# Why oxide in a silicon hole keeps growing under stress

We are oxidising the wall of a cylindrical hole in silicon at 900 °C. New oxide pushes the older oxide inward, and the resulting pressure on the interface slows the reaction that makes more. So why doesn't growth choke itself off? This model, with parameters close to those used for dry oxygen, freezes one shape: interface radius 107.2 nm, free oxide surface at 71.8 nm.

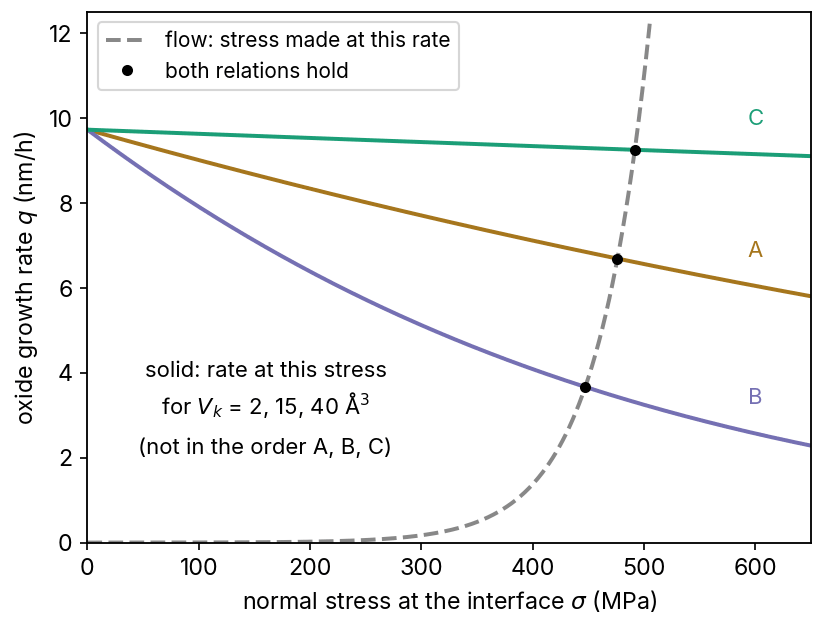

Start at the left edge, where the three solid curves share one point. The activation volume $V_k$ sets how strongly the stress $\sigma$ suppresses the reaction, so the fan of slopes tells you which letter belongs to which value. Each solid curve falls and the dashed one rises from zero, so each pair meets exactly once. That meeting point is the growth rate $q$.

Now follow the dashed curve. It hugs the axis, then turns sharply upward. The low-stress part is ordinary viscous flow, with stress proportional to rate. Continued as a straight line, it would reach only 0.009 nm/h at the right edge. The crossings would lie far outside this frame, at much lower growth rates. What rescues growth is the upturn: under high shear stress the oxide flows far more easily.

In that regime stress rises only with the logarithm of the rate:

$$\Delta\sigma \approx s_c \cdot 2\ln\frac{a}{b}\cdot \Delta\ln q .$$

Here $s_c = 60$ MPa is the stress scale of the flow law, and $a$ and $b$ are the two radii. The prefactor is 48 MPa.

Test it on the outer two dots. I read their rates as 9.3 and 3.7 nm/h, so the stresses should differ by $48 \times \ln(9.3/3.7) \approx 44$ MPa. Drop a vertical from each dot and check.

So the flow law nearly fixes the stress, and $V_k$ decides how much growth survives at that stress. On curve B, that is well under half the stress-free rate.

Cost: the calculation behind this took 0.04 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
